Dear colleague,

The transmission probability of a particle on a line can be written as a trace that contains the flux through a single dividing surface. Below I derive two such traces and show that they agree:
\begin{equation}
\begin{aligned}
N(E)&=2\pi\hbar\,\mathrm{tr}\left[\delta(E-H)\,F\,P\right]\\
&=\tfrac12(2\pi\hbar)^2\,\mathrm{tr}\left[F\,\delta(E-H)\,F\,\delta(E-H)\right]=|T(E)|^2 .
\end{aligned}
\label{result}
\end{equation}
The first trace defines $N(E)$. Here $F$ is the flux operator, $P$ projects onto states that end as products, and $T(E)$ is the transmission amplitude.

\textbf{Premises.} The Hamiltonian is $H=p^2/2m+V(x)$, with $V$ real, bounded, piecewise continuous and zero for $|x|>a$. Reactants are at $x<-a$, products at $x>a$. I take $E>0$ and $k=\sqrt{2mE}/\hbar>0$, and stationary states evolve as $e^{-iEt/\hbar}$. The dividing surface is at $s>a$, and $\theta$ is the unit step function. The flux operator is the rate of change of $\theta(x-s)$:
\begin{equation}
F=\frac{i}{\hbar}[H,\theta(x-s)]=\frac{1}{2m}\left[p\,\delta(x-s)+\delta(x-s)\,p\right].
\label{flux}
\end{equation}
The second form follows from $[p,\theta(x-s)]=-i\hbar\,\delta(x-s)$, while $V$ commutes with $\theta(x-s)$. The projector is the late-time limit of the same step function,
\begin{equation}
P=\lim_{t\to\infty}e^{iHt/\hbar}\,\theta(x-s)\,e^{-iHt/\hbar},
\label{proj}
\end{equation}
taken in expectation values of scattering wave packets.

\textbf{Scattering states.} At each $E$ there are two: $b=1$ is incident from the reactant side, $b=2$ from the product side. With $n=\sqrt{m/(2\pi\hbar^2k)}$ their outer parts are
\begin{equation}
\psi_{E,b}(x)=n\begin{cases}w_b\,e^{ikx}+y_b\,e^{-ikx}, & x<-a,\\ u_b\,e^{ikx}+v_b\,e^{-ikx}, & x>a,\end{cases}
\label{states}
\end{equation}
where
\begin{equation}
w=(1,0),\quad v=(0,1),\quad u=(T,R'),\quad y=(R,T').
\label{amps}
\end{equation}
The vectors $w$ and $v$ hold incoming amplitudes, and $u$ and $y$ hold outgoing ones. For this class of potentials the four scattering amplitudes are smooth functions of $E>0$.

\textbf{The flux matrix.} Taking the matrix element of \eqref{flux} between two states of the same energy gives
\begin{equation}
f_{ab}=\langle E,a|F|E,b\rangle=\frac{\hbar}{2mi}\left[\psi_a^*\psi_b'-\psi_a'^*\psi_b\right]_{x=s}.
\label{fdef}
\end{equation}
The derivative of the bracket with respect to $x$ is $\psi_a^*\psi_b''-\psi_a''^*\psi_b$. This vanishes, because both functions obey the Schr\"odinger equation with the same $E$ and the same real $V$. The bracket therefore has one value along the whole line.

On the product side, insert the second row of \eqref{states}. The terms in $e^{\pm2ikx}$ cancel, and the rest is $2ikn^2(u_a^*u_b-v_a^*v_b)$. Since $(\hbar/2mi)\,2ikn^2=\hbar kn^2/m=1/(2\pi\hbar)$,
\begin{equation}
2\pi\hbar\,f_{ab}=u_a^*u_b-v_a^*v_b .
\label{fright}
\end{equation}
The same calculation on the reactant side gives $2\pi\hbar f_{ab}=w_a^*w_b-y_a^*y_b$. Equating the two expressions and using \eqref{amps},
\begin{equation}
u_a^*u_b+y_a^*y_b=w_a^*w_b+v_a^*v_b=\delta_{ab}.
\label{unit}
\end{equation}
Let $S$ be the two-by-two matrix with rows $u$ and $y$. Equation \eqref{unit} says $S^\dagger S=1$. For a finite square matrix this implies $SS^\dagger=1$, whose first diagonal element is
\begin{equation}
\sum_b|u_b|^2=|T|^2+|R'|^2=1 .
\label{norm}
\end{equation}

\textbf{Normalisation.} Consider the packet
\begin{equation}
\phi(x,t)=\sum_b\int_0^\infty dE\,c_b(E)\,\psi_{E,b}(x)\,e^{-iEt/\hbar},
\label{packet}
\end{equation}
where the $c_b$ are smooth and vanish outside a closed energy interval that excludes $E=0$. Let $v_0>0$ be the lowest speed $\hbar k/m$ in this interval. Outside the potential each part of the packet has the phase $\pm kx-Et/\hbar$, whose derivative with respect to $k$ is $\pm x-\hbar kt/m$.

For $t\to-\infty$ the outgoing parts have no stationary phase in their own outer regions, since the magnitude of that derivative is at least $|x|+v_0|t|$. Repeated integration by parts over $k$ bounds these parts by any inverse power of $|x|+v_0|t|$, so their norm tends to zero. For $|x|\le a$ the packet tends to zero by the Riemann--Lebesgue lemma, and because it is bounded there, its norm on that interval tends to zero too. What remains is the incoming part with coefficient $c_1$ on the left and that with coefficient $c_2$ on the right.

Each remaining part can be extended to the whole line, because on the added half-line its phase derivative again grows with $|t|$ and its norm there vanishes. For a part with energy coefficient $C(E)$, Parseval's theorem and $dE=(\hbar^2k/m)\,dk$ give
\begin{equation}
\begin{aligned}
&\int_{-\infty}^{\infty}dx\left|\int dE\,n\,C(E)\,e^{\pm ikx-iEt/\hbar}\right|^2\\
&\qquad=2\pi\int dE\,\frac{\hbar^2k}{m}\,n^2|C|^2=\int dE\,|C(E)|^2 .
\end{aligned}
\label{parseval}
\end{equation}
The norm is conserved in time, so the packet has squared norm $\int dE\,(|c_1|^2+|c_2|^2)$ at every $t$. This holds for all such $c_b$, hence
\begin{equation}
\langle E,a|E',b\rangle=\delta(E-E')\,\delta_{ab}.
\label{enorm}
\end{equation}
The states are energy-normalised. By the completeness theorem for this class of potentials, they and the bound states span the Hilbert space. No bound state has $E>0$, so there
\begin{equation}
\delta(E-H)=\sum_{a}|E,a\rangle\langle E,a| .
\label{delta}
\end{equation}

\textbf{The projector.} Now let $t\to+\infty$ in \eqref{packet}. On $x>s$ the incoming part has no stationary phase and its norm vanishes. The outgoing part there has energy coefficient $C=\sum_bu_bc_b$. Extended to $x<s$, it has a phase derivative of magnitude at least $v_0t-x$ once $v_0t>s$, so the norm on the added half-line vanishes as well. Equation \eqref{parseval} then gives
\begin{equation}
\langle\phi|P|\phi\rangle=\int dE\,\Big|\sum_bu_b(E)\,c_b(E)\Big|^2 .
\label{pexp}
\end{equation}
An operator is fixed by its expectation values in all such packets, so
\begin{equation}
\langle E,a|P|E',b\rangle=\delta(E-E')\,P_{ab},\qquad P_{ab}=u_a^*u_b .
\label{pmat}
\end{equation}
The factor $\delta(E-E')$ shows that $P$ commutes with $H$ on the scattering states. By \eqref{norm}, $\sum_bP_{ab}P_{bc}=P_{ac}$, so $P$ is indeed a projector.

Define also $Q_{ab}=v_a^*v_b$. It projects onto the state incident from the product side. Equation \eqref{fright} becomes
\begin{equation}
2\pi\hbar\,f=P-Q ,
\label{pq}
\end{equation}
a relation between two-by-two matrices at one energy: flux through the surface is what ends as product minus what began there.

\textbf{The first trace.} Use \eqref{delta} and $\mathrm{tr}[\,|\chi\rangle\langle\chi|A\,]=\langle\chi|A|\chi\rangle$. From \eqref{pmat}, $P|E,a\rangle=\sum_b|E,b\rangle P_{ba}$. Therefore
\begin{equation}
\begin{aligned}
N(E)&=2\pi\hbar\sum_{ab}f_{ab}P_{ba}=\mathrm{tr}[(P-Q)P]\\
&=\mathrm{tr}\,P-\mathrm{tr}[QP].
\end{aligned}
\label{first}
\end{equation}
Here $\mathrm{tr}\,P=\sum_a|u_a|^2=1$, and
\begin{equation}
\mathrm{tr}[QP]=\Big|\sum_av_a^*u_a\Big|^2=|R'|^2 .
\label{overlap}
\end{equation}
With \eqref{norm} this yields $N(E)=1-|R'|^2=|T|^2$.

\textbf{The second trace.} Inserting \eqref{delta} twice gives $\mathrm{tr}[F\delta(E-H)F\delta(E-H)]=\sum_{ab}f_{ab}f_{ba}$. From \eqref{pq},
\begin{equation}
\begin{aligned}
\tfrac12(2\pi\hbar)^2\sum_{ab}f_{ab}f_{ba}&=\tfrac12\,\mathrm{tr}[(P-Q)^2]\\
&=\tfrac12\left(\mathrm{tr}\,P+\mathrm{tr}\,Q\right)-\mathrm{tr}[PQ]\\
&=1-|R'|^2=|T|^2 .
\end{aligned}
\label{second}
\end{equation}
I used $P^2=P$, $Q^2=Q$ and $\mathrm{tr}\,Q=1$. This completes the proof of \eqref{result}.

The factor $\tfrac12$ has a plain origin. The first trace keeps the states that end as products. The second has no projector, and it counts the flux in both directions. In terms of the matrix elements, the two diagonal ones contribute $2|T|^4$ to $\mathrm{tr}[(P-Q)^2]$ and the two off-diagonal ones contribute $2|T|^2|R'|^2$. Their sum is $2|T|^2$.

The diagonal and off-diagonal contributions to $N$ are compared in the plot as functions of $|T|^2$, with the factor $\tfrac12$ included and $|R'|^2=1-|T|^2$ from \eqref{norm}. The off-diagonal elements supply the larger part when $|T|^2<\tfrac12$, and the diagonal ones when $|T|^2>\tfrac12$. Their sum is the straight line $N=|T|^2$.

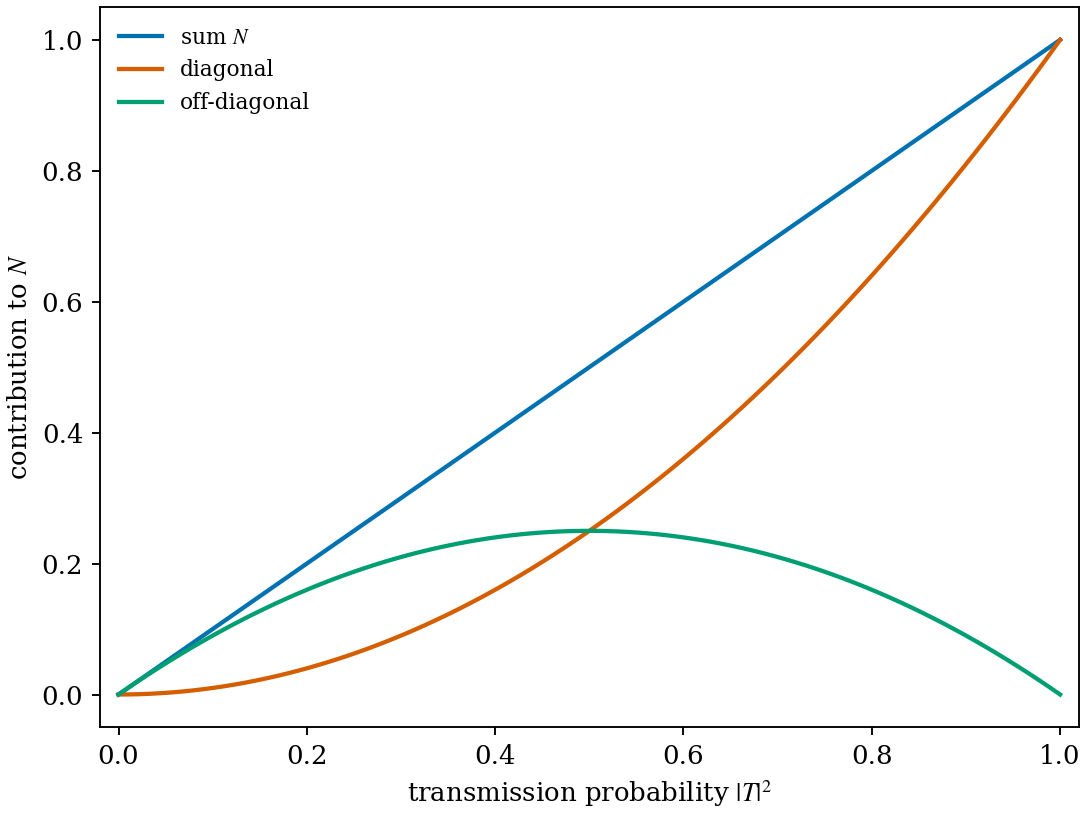

\textbf{Two surfaces.} Since $f_{ab}$ does not depend on $s$, the two flux operators in the second trace may sit at different surfaces $s_1$ and $s_2$. This gives a form that can be evaluated from one function, the kernel
\begin{equation}
g(x,x')=\langle x|\delta(E-H)|x'\rangle=\sum_a\psi_{E,a}(x)\,\psi_{E,a}^*(x').
\label{kernel}
\end{equation}
For real $V$ this kernel is real and symmetric. Multiply \eqref{fdef} for $f_{ab}$ at $s_1$ by the same expression for $f_{ba}$ at $s_2$, and sum over $a$ and $b$. The four products pair up, and
\begin{equation}
\begin{aligned}
&\mathrm{tr}[F(s_1)\delta(E-H)F(s_2)\delta(E-H)]\\
&\qquad=\frac{\hbar^2}{2m^2}\left[g\,\partial_1\partial_2g-(\partial_1g)(\partial_2g)\right],
\end{aligned}
\label{twosurf}
\end{equation}
where $\partial_1$ and $\partial_2$ act on the first and second argument, and everything is taken at $(s_1,s_2)$.

\textbf{Numerical illustration: the free particle.} Set $V=0$. Then $T=T'=1$ and $R=R'=0$, so $2\pi\hbar f=\mathrm{diag}(1,-1)$ and $P=\mathrm{diag}(1,0)$. The two plane waves in \eqref{kernel} give
\begin{equation}
g(x,x')=\frac{m}{\pi\hbar^2k}\cos k(x-x').
\label{free}
\end{equation}
As a model, take an electron of one spin orientation in a flat, one-dimensional semiconductor channel, with an assumed effective mass of 0.2 free-electron masses. Its kinetic energy is 50 meV, and the surfaces are separated by $s_1-s_2=2$ nm. The wavenumber is $k=0.512$ nm$^{-1}$. Equation \eqref{free} and its derivatives then give

\begin{center}
\begin{tabular}{lll}
quantity & value & unit\\
\hline
$g$ & 0.847 & eV$^{-1}$\,nm$^{-1}$\\
$\partial_1g$ & −0.714 & eV$^{-1}$\,nm$^{-2}$\\
$\partial_2g$ & 0.714 & eV$^{-1}$\,nm$^{-2}$\\
$\partial_1\partial_2g$ & 0.222 & eV$^{-1}$\,nm$^{-3}$
\end{tabular}
\end{center}

With these entries the trace \eqref{twosurf} equals 0.117 eV$^{-2}$\,fs$^{-2}$. Multiplication by $\tfrac12(2\pi\hbar)^2$ gives $N=1.00$. Of this, the term $g\,\partial_1\partial_2g$ supplies $\cos^2k(s_1-s_2)=0.270$, and the term $-(\partial_1g)(\partial_2g)$ supplies $\sin^2k(s_1-s_2)=0.730$. Changing the separation shifts weight between the two terms and leaves their sum at 1.

The first trace uses the right-moving wave alone. Its flux per unit energy is the speed $\hbar k/m=0.297$ nm\,fs$^{-1}$ times the density $n^2=0.815$ eV$^{-1}$\,nm$^{-1}$, which is 0.242 eV$^{-1}$\,fs$^{-1}$. Multiplied by $2\pi\hbar$, this again gives $N=1.00$.